In quantum transport calculations, the leads attached to a small device can be replaced by a width matrix $\Gamma$, so that only the device orbitals need to be followed in time. For independent electrons and energy-independent widths, the orbital amplitudes $c_i$ obey

$$i\hbar\,\dot c_i=\varepsilon c_i-\tfrac{i}{2}\sum_j\Gamma_{ij}c_j .$$

The diagonal elements set how fast each orbital alone would empty. The off-diagonal elements record how far the orbitals emit into the same outgoing waves. The example has two orbitals of equal energy $\varepsilon$, without direct coupling or lead-induced level shifts, with $\Gamma_{11}=\Gamma_{22}=\gamma$ and an adjustable ratio $r=\Gamma_{12}/\Gamma_{11}$. The electron starts on orbital 1.

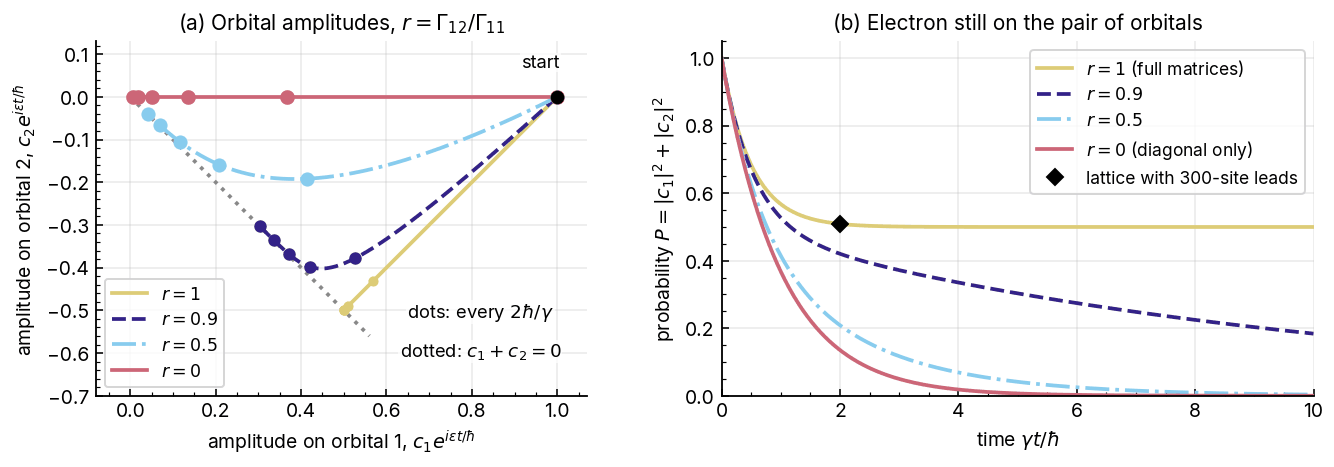

The ratio appears in panel (a) as the slope with which each path leaves the starting point, because initially $\dot c_2/\dot c_1=r$ once the common phase is removed. Orbital 2 thus acquires amplitude through the leads alone, and with a negative sign. At $r=0$ this route is closed and the path stays on the horizontal axis.

The method separates the motion into two combinations:

| Combination | Decay rate of its probability |
|---|---|
| $c_1+c_2$ | $(1+r)\gamma/\hbar$ |
| $c_1-c_2$ | $(1-r)\gamma/\hbar$ |

The first decay carries a path to the dotted line; the second moves it along that line to the origin. At $r=1$ the second rate vanishes, since the waves emitted by the two orbitals cancel, and the yellow path ends where it meets the line. The plateau of the yellow curve in panel (b) is therefore the share of the starting state that lies in the difference combination.

Close to $r=1$, the long-time result is sensitive to the setting. The dark blue curve falls from about 0.34 at $\gamma t/\hbar=4$ to about 0.18 at 10, which gives a decay rate of

$$\frac{\ln(0.34/0.18)}{6}\,\frac{\gamma}{\hbar}\approx0.11\,\frac{\gamma}{\hbar},$$

in agreement with $1-r=0.1$. Lowering the off-diagonal element by a tenth has turned permanent trapping into slow escape. The first moments reveal nothing of this: all four curves in (b) start with the same slope, fixed by $\Gamma_{11}$ alone.

The value of $r$ follows from the leads and is not a free choice of accuracy. Equal couplings to one shared channel per lead require $r=1$; separate leads for each orbital give $r=0$. The black diamond comes from a time evolution of the shared-channel device with the lead sites included explicitly. Comparing it with the red curve directly below shows the error made by keeping only the diagonal elements. Values $|r|>1$ are excluded, as one combination would then grow instead of decay.